# Comments on the induction energy of a molecule near an ion

**The lines under comment.** For a molecule in a static external field,

$$U=-\tfrac12\alpha_{ab}F_aF_b-\tfrac13A_{a,bc}F_aF_{bc}-\tfrac16C_{ab,cd}F_{ab}F_{cd}-\tfrac1{15}E_{a,bcd}F_aF_{bcd},$$

and a point charge $q$ at $R\mathbf n$ from the molecular origin contributes at order $R^{-5}$

$$U_5=-\frac{q^2}{(4\pi\varepsilon_0)^2}\,\frac{A_{a,bc}n_an_bn_c}{R^5}.$$

**Conventions.** The unit vector $\mathbf n$ points from the molecule to the charge. Repeated indices are summed over $x,y,z$, so $bc$ and $cb$ both count. With $\phi$ the external potential, $F_a=-\partial_a\phi$, $F_{ab}=\partial_aF_b$ and $F_{abc}=\partial_a\partial_bF_c$, all taken at the origin. For charges $e_i$ at $\mathbf r_i$ the moments are

$$\mu_a=\sum_i e_ir_{ia},\qquad \Theta_{ab}=\tfrac12\sum_i e_i(3r_{ia}r_{ib}-r_i^2\delta_{ab}),$$

$$\Omega_{abc}=\tfrac12\sum_i e_i\left[5r_{ia}r_{ib}r_{ic}-r_i^2(r_{ia}\delta_{bc}+r_{ib}\delta_{ca}+r_{ic}\delta_{ab})\right].$$

$U$ is the part of the energy of second order in the field. The first-order energy of the permanent moments is separate.

## First derivation: sum over states

**Beside the factors 1/3 and 1/15.** Taylor expansion of $\sum_i e_i\phi(\mathbf r_i)$ gives

$$H'=Q\phi-\mu_aF_a-\tfrac12\sum_i e_ir_{ia}r_{ib}F_{ab}-\tfrac16\sum_i e_ir_{ia}r_{ib}r_{ic}F_{abc}-\dots,$$

where $Q$ is the total molecular charge. The sources lie outside the molecule, so Laplace's equation makes every trace of $F_{ab}$ and $F_{abc}$ vanish. The $\delta$ terms in the moments then drop out of the contractions:

$$\Theta_{ab}F_{ab}=\tfrac32\sum_i e_ir_{ia}r_{ib}F_{ab},\qquad \Omega_{abc}F_{abc}=\tfrac52\sum_i e_ir_{ia}r_{ib}r_{ic}F_{abc}.$$

Hence

$$H'=Q\phi-\mu_aF_a-\tfrac13\Theta_{ab}F_{ab}-\tfrac1{15}\Omega_{abc}F_{abc}-\dots$$

**Beside the missing factor 2 in the mixed terms.** Let $W_m$ be the energies of the free molecule and define, for Hermitian operators $X$ and $Y$,

$$\langle\!\langle X,Y\rangle\!\rangle=2\sum_{m\neq0}\frac{\mathrm{Re}\,\langle0|X|m\rangle\langle m|Y|0\rangle}{W_m-W_0}.$$

Second-order perturbation theory for a nondegenerate ground state reads $U=-\tfrac12\langle\!\langle H',H'\rangle\!\rangle$. The constant $Q\phi$ connects no two different states and drops out. Define

$$\alpha_{ab}=\langle\!\langle\mu_a,\mu_b\rangle\!\rangle,\quad A_{a,bc}=\langle\!\langle\mu_a,\Theta_{bc}\rangle\!\rangle,\quad C_{ab,cd}=\tfrac13\langle\!\langle\Theta_{ab},\Theta_{cd}\rangle\!\rangle,\quad E_{a,bcd}=\langle\!\langle\mu_a,\Omega_{bcd}\rangle\!\rangle.$$

A product of two different moments occurs twice in the square, which cancels the leading $\tfrac12$. The four coefficients are

- dipole–dipole: $-\tfrac12$;
- dipole–quadrupole: $-\tfrac12\cdot2\cdot\tfrac13=-\tfrac13$;
- quadrupole–quadrupole: $-\tfrac12\cdot\tfrac19\cdot3=-\tfrac16$;
- dipole–octopole: $-\tfrac12\cdot2\cdot\tfrac1{15}=-\tfrac1{15}$.

This is the stated $U$.

**Beside the step from fields to $R^{-5}$.** The potential $\phi(\mathbf r)=q/(4\pi\varepsilon_0|\mathbf r-R\mathbf n|)$ gives at the origin

$$F_a=-\frac{q\,n_a}{4\pi\varepsilon_0R^2},\qquad F_{bc}=-\frac{q\,(3n_bn_c-\delta_{bc})}{4\pi\varepsilon_0R^3}.$$

Both carry a minus sign, so their product is positive in $q^2$. Since $\Theta$ is traceless, $A_{a,bb}=0$ and the $\delta_{bc}$ part vanishes:

$$-\tfrac13A_{a,bc}F_aF_{bc}=-\tfrac13\cdot3\,\frac{q^2A_{a,bc}n_an_bn_c}{(4\pi\varepsilon_0)^2R^5}=U_5.$$

**Beside the choice of four terms.** A factor $F$ with $l$ indices falls as $R^{-(l+1)}$. The four terms are therefore all second-order terms through $R^{-6}$. With $F_{bcd}=-q\,(15n_bn_cn_d-\text{terms in }\delta)/(4\pi\varepsilon_0R^4)$ the last two give

$$U_6=-\frac{q^2}{(4\pi\varepsilon_0)^2R^6}\left(\tfrac32C_{ab,cd}n_an_bn_cn_d+E_{a,bcd}n_an_bn_cn_d\right).$$

## Second derivation: work of charging

This route uses no states and no excitation energies.

**Beside "induced moments".** Let the molecule's energy in the field be the minimum, over its charge density $\rho$, of an internal energy plus $\int\rho\phi\,dV$. At the minimum a change of $\rho$ costs nothing to first order, so a slow change of the external potential gives $dU=\int\rho\,d\phi\,dV$. For the induced parts of the moments this is

$$dU=-\mu_a\,dF_a-\tfrac13\Theta_{bc}\,dF_{bc}-\tfrac1{15}\Omega_{bcd}\,dF_{bcd}.$$

Linear response, kept to the same order as above, reads

$$\mu_a=\alpha_{ab}F_b+\tfrac13A_{a,bc}F_{bc}+\tfrac1{15}E_{a,bcd}F_{bcd},$$
$$\Theta_{bc}=A'_{a,bc}F_a+C_{bc,de}F_{de},\qquad \Omega_{bcd}=E'_{a,bcd}F_a.$$

**Beside the use of one tensor $A$ for two effects.** Nothing so far says $A'=A$. Switch on $F_a$ first and $F_{bc}$ second: the mixed work is $-\tfrac13A'_{a,bc}F_aF_{bc}$. In the reverse order it is $-\tfrac13A_{a,bc}F_aF_{bc}$. The final energy depends on the final field and not on the order, so the two agree for every $F_a$ and every symmetric traceless $F_{bc}$. Both tensors are symmetric and traceless in $bc$, hence $A'=A$. The same argument with $F_{bcd}$ gives $E'=E$.

**Beside the factor 1/2.** Scale all fields by $\lambda$ from 0 to 1. The moments grow as $\lambda$, and

$$U=-\int_0^1\lambda\,d\lambda\left[\alpha_{ab}F_aF_b+\tfrac23A_{a,bc}F_aF_{bc}+\tfrac13C_{ab,cd}F_{ab}F_{cd}+\tfrac2{15}E_{a,bcd}F_aF_{bcd}\right].$$

The integral is $\tfrac12$, and the stated $U$ follows again.

**Beside the point charge, seen from the ion.** Now let the charge itself grow from 0 to $q$ at fixed position. The work is $\int\phi_{\rm ind}\,dq'$, where $\phi_{\rm ind}$ is the potential of the induced moments at the ion. It is proportional to $q'$, so $U=\tfrac12q\phi_{\rm ind}$, with

$$\phi_{\rm ind}=\frac1{4\pi\varepsilon_0}\left(\frac{\mu_an_a}{R^2}+\frac{\Theta_{bc}n_bn_c}{R^3}+\dots\right).$$

Two effects enter at order $R^{-5}$. The field gradient induces a dipole $\tfrac13A_{a,bc}F_{bc}$, and the field induces a quadrupole $A_{a,bc}F_a$. Each contributes

$$-\frac{q\,A_{a,bc}n_an_bn_c}{(4\pi\varepsilon_0)^2R^5}$$

to $\phi_{\rm ind}$. Their sum times $\tfrac12q$ is $U_5$.

## Symmetry, origin and numbers

**Beside "tetrahedral".** Put the origin on the central atom of SiH$_4$ and the axes along its three twofold axes. A half-turn about $z$ reverses $x$ and $y$, and similarly for the other axes. A component of $A$ survives if each of $x,y,z$ occurs once. The threefold rotations and the symmetry in $bc$ make all six such components equal to $A=A_{x,yz}$, so

$$U_5=-\frac{6Aq^2n_xn_yn_z}{(4\pi\varepsilon_0)^2R^5}.$$

It vanishes on the twofold axes and changes sign when $\mathbf n$ is reversed.

**Beside F$^-$ and H$_2$O on the $C_2$ axis.** Take the two species in a process plasma fed with water vapour. Treat the ion as a point charge $q=-e$ and let $z$ run from the oxygen nucleus, the origin, towards the hydrogen side. Then $n_z=\pm1$ and

$$U_4+U_5=-\frac{q^2}{(4\pi\varepsilon_0)^2}\left(\frac{\alpha_{zz}}{2R^4}\pm\frac{A_{z,zz}}{R^5}\right),$$

with the upper sign on the hydrogen side. The sign of $q$ has no influence.

For a model molecule assume $\alpha_{zz}/4\pi\varepsilon_0=$ 1.5 Å$^3$ and $A_{z,zz}/4\pi\varepsilon_0=$ 1.0 Å$^4$. At $R=$ 4.0 Å the model gives:

| Ion on | $U_4$ / meV | $U_5$ / meV | sum / meV |
|---|---|---|---|
| hydrogen side | −42.2 | −14.1 | −56.2 |
| oxygen side | −42.2 | 14.1 | −28.1 |

**Beside any quoted value of $A$.** Move the origin by $d$ along $z$. Then $\Theta_{zz}$ changes by $-2d\mu_z$ plus a constant, so $A_{z,zz}$ becomes $A_{z,zz}-2d\alpha_{zz}$. For an ion on the positive axis $R$ becomes $R-d$, and expanding $-\tfrac12\alpha_{zz}(R-d)^{-4}$ yields an extra $-2d\alpha_{zz}R^{-5}$. The two changes cancel in the energy at this order. A value of $A_{z,zz}$ therefore needs its origin stated. With $d=A_{z,zz}/2\alpha_{zz}$, which is 0.333 Å in the model, the $R^{-5}$ term on the axis is zero about the new origin.

**Beside the sign $\pm$ in $U_4+U_5$ on the $C_2$ axis.** The model energy is plotted against $R$, measured from the oxygen nucleus, for the ion on either side, with $\alpha_{zz}/4\pi\varepsilon_0=$ 1.5 Å$^3$ and $A_{z,zz}/4\pi\varepsilon_0=$ 1.0 Å$^4$ held fixed. The two sides lie equally far below and above $U_4$ alone, and the gap between them closes as the ion moves away.

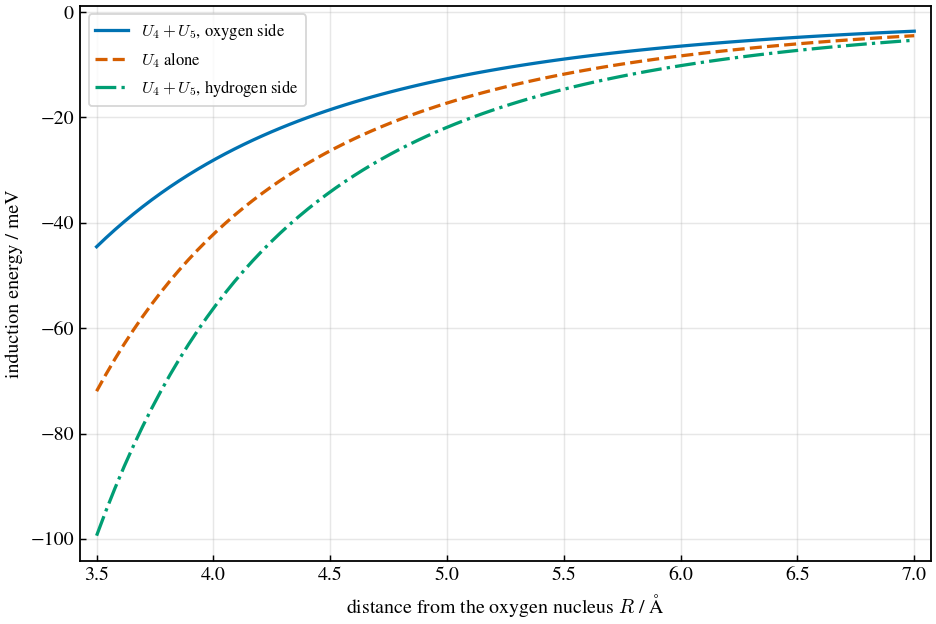

## What each route assumes

**Both routes.** The source is static and lies outside the molecular charge distribution, the multipole series is cut at the stated order, and terms beyond second order in the field are dropped.

**Sum over states.** The ground state is nondegenerate, and the perturbation series is used to second order. In return, each tensor gets a formula in matrix elements and energies.

**Work of charging.** The energy is a minimum over the charge density at each field, and the response is linear. The tensors enter as response coefficients, without a formula for their values. They equal those of the first route when the same degrees of freedom respond in both.